# Which film is closer to strong inversion?

## Exercise

An undoped silicon film of thickness $t$ lies between two identical gates, each behind 2 nm of SiO₂. Both gates are at voltage $V$, measured from flat band, at 300 K. The film holds $N$ electrons per area.

The solid curves below solve Poisson's equation with classical Boltzmann electrons, leaving out holes and dopants. Two approximations accompany them:

$$N=n_i t\,e^{V/V_T}\quad\text{(subthreshold)}$$

$$V=\frac{qN}{2C}+V_T\ln\frac{N^2}{A\,n_i},\qquad A=\frac{8\varepsilon V_T}{q}\quad\text{(strong inversion)}$$

Here $n_i$ is the intrinsic density, $q$ the elementary charge, $V_T=kT/q$ the thermal voltage, $\varepsilon$ the permittivity of silicon and $C$ the oxide capacitance per area of one gate. Use $A=1.34\times10^6\ \mathrm{cm^{-1}}$ and $2CV_T/q=5.6\times10^{11}\ \mathrm{cm^{-2}}$.

Compare two films:

- **P:** $t=20$ nm at $V=0.4$ V
- **Q:** $t=1000$ nm at $V=0.3$ V

**(a)** Which film holds more electrons per area? Which approximation describes each film better?

**(b)** Many people expect a higher gate voltage and more electrons to mean that a film is further into strong inversion. Test this on P and Q. Which of the quantities $V$, $N$, $N/t$ and $Nt$ ranks the two films correctly, and what does it measure?

**(c)** For 0.3 V and for 0.4 V, find the point where the two approximations cross. Compare $Nt$ there with $A$, and explain any difference quantitatively.

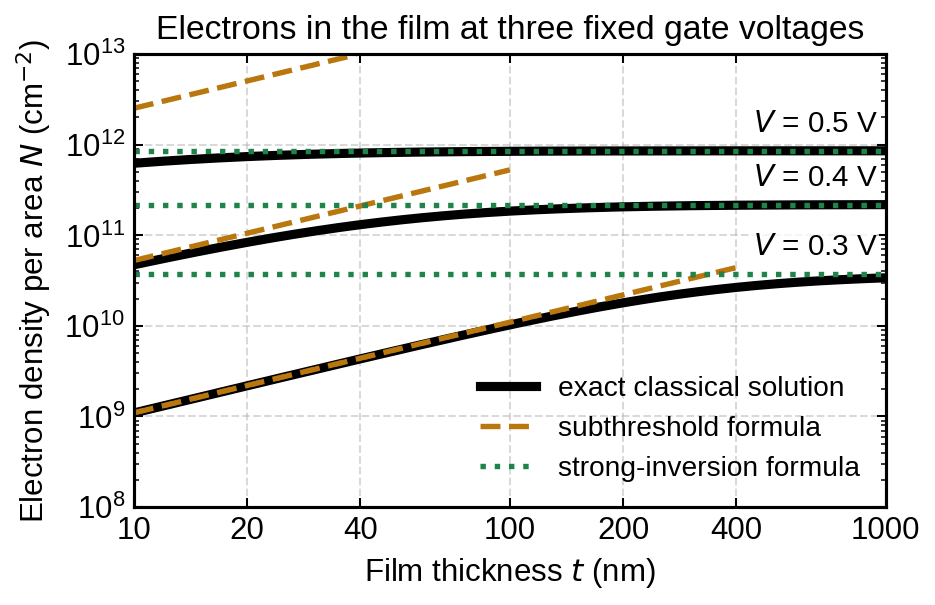

## Solution

**(a)** Film P lies on the middle solid curve, above the 20 nm mark, at $N\approx8\times10^{10}\ \mathrm{cm^{-2}}$. Film Q is the right-hand end of the lowest solid curve, at about $3.4\times10^{10}\ \mathrm{cm^{-2}}$. P therefore holds more than twice as many electrons.

At P, compare the vertical gaps from the solid curve to the dashed and dotted lines. The dashed line is much closer, so the subthreshold formula is the better description. At Q, the solid curve has almost reached its dotted line. The dashed line stops at 400 nm, but continuing it in proportion to $t$ gives about $1.1\times10^{11}\ \mathrm{cm^{-2}}$ at 1000 nm, three times too high. Q belongs to the strong-inversion formula.

**(b)** The expectation fails. P has the higher voltage and more electrons, yet Q is further into strong inversion. The mean volume density $N/t$ fails as well: it is about $4\times10^{16}\ \mathrm{cm^{-3}}$ in P and $3.4\times10^{14}\ \mathrm{cm^{-3}}$ in Q.

The product gives the right order:

$$\text{P: }Nt\approx(8\times10^{10})(20\times10^{-7})=1.6\times10^5\ \mathrm{cm^{-1}}$$

$$\text{Q: }Nt\approx(3.4\times10^{10})(10^{-4})=3.4\times10^6\ \mathrm{cm^{-1}}$$

To see why, suppose that the electrons were spread evenly. The potential would then rise from midplane to surface by $qNt/(8\varepsilon)$. In units of $V_T$, this rise is $Nt/A$: about 0.12 for P and 2.5 for Q.

In P the rise is small, so the electrons stay nearly uniform and extra thickness supplies useful volume. In Q an even spread would contradict itself, because a potential difference of that size pulls electrons towards the surfaces. They screen the middle, and extra thickness adds little. A sparse charge can do this because the film is wide.

The model is classical. Quantum confinement lowers $N$ in a 20 nm film by roughly 20% in subthreshold, which leaves the order of P and Q unchanged. Neglecting dopants is a stricter demand on Q: their density must be far below its small mean electron density.

**(c)** The dashed and dotted lines cross at these points:

| $V$ | $t$ (nm) | $N$ (cm⁻²) | $Nt$ (cm⁻¹) | $Nt/A$ |
|---|---:|---:|---:|---:|
| 0.3 V | 340 | $3.7\times10^{10}$ | $1.26\times10^6$ | 0.94 |
| 0.4 V | 41 | $2.2\times10^{11}$ | $9.0\times10^5$ | 0.67 |

Between the crossings $N$ grows sixfold, while $Nt$ changes by less than a third. No single electron density marks the change of regime.

The remaining change comes from the oxides. At a crossing both formulas hold with the same $N$ and $t$. Eliminating $V$ gives

$$\frac{N}{n_i t}=\frac{N^2}{A n_i}\,e^{qN/(2CV_T)}
\quad\Rightarrow\quad
\frac{Nt}{A}=e^{-qN/(2CV_T)}.$$

The exponent is the oxide voltage drop divided by $V_T$. For the two crossings it is $0.037/0.56=0.066$ and $0.22/0.56=0.39$, which gives $Nt/A=0.94$ and $0.68$. These agree with the readings.

The subthreshold formula therefore needs two small quantities: $Nt/A$, for the potential rise inside the film, and $qN/(2CV_T)$, for the drop across the oxide. Only the second is set by $N$ alone. Gate voltage by itself does not tell you the regime; the thickness must be given too.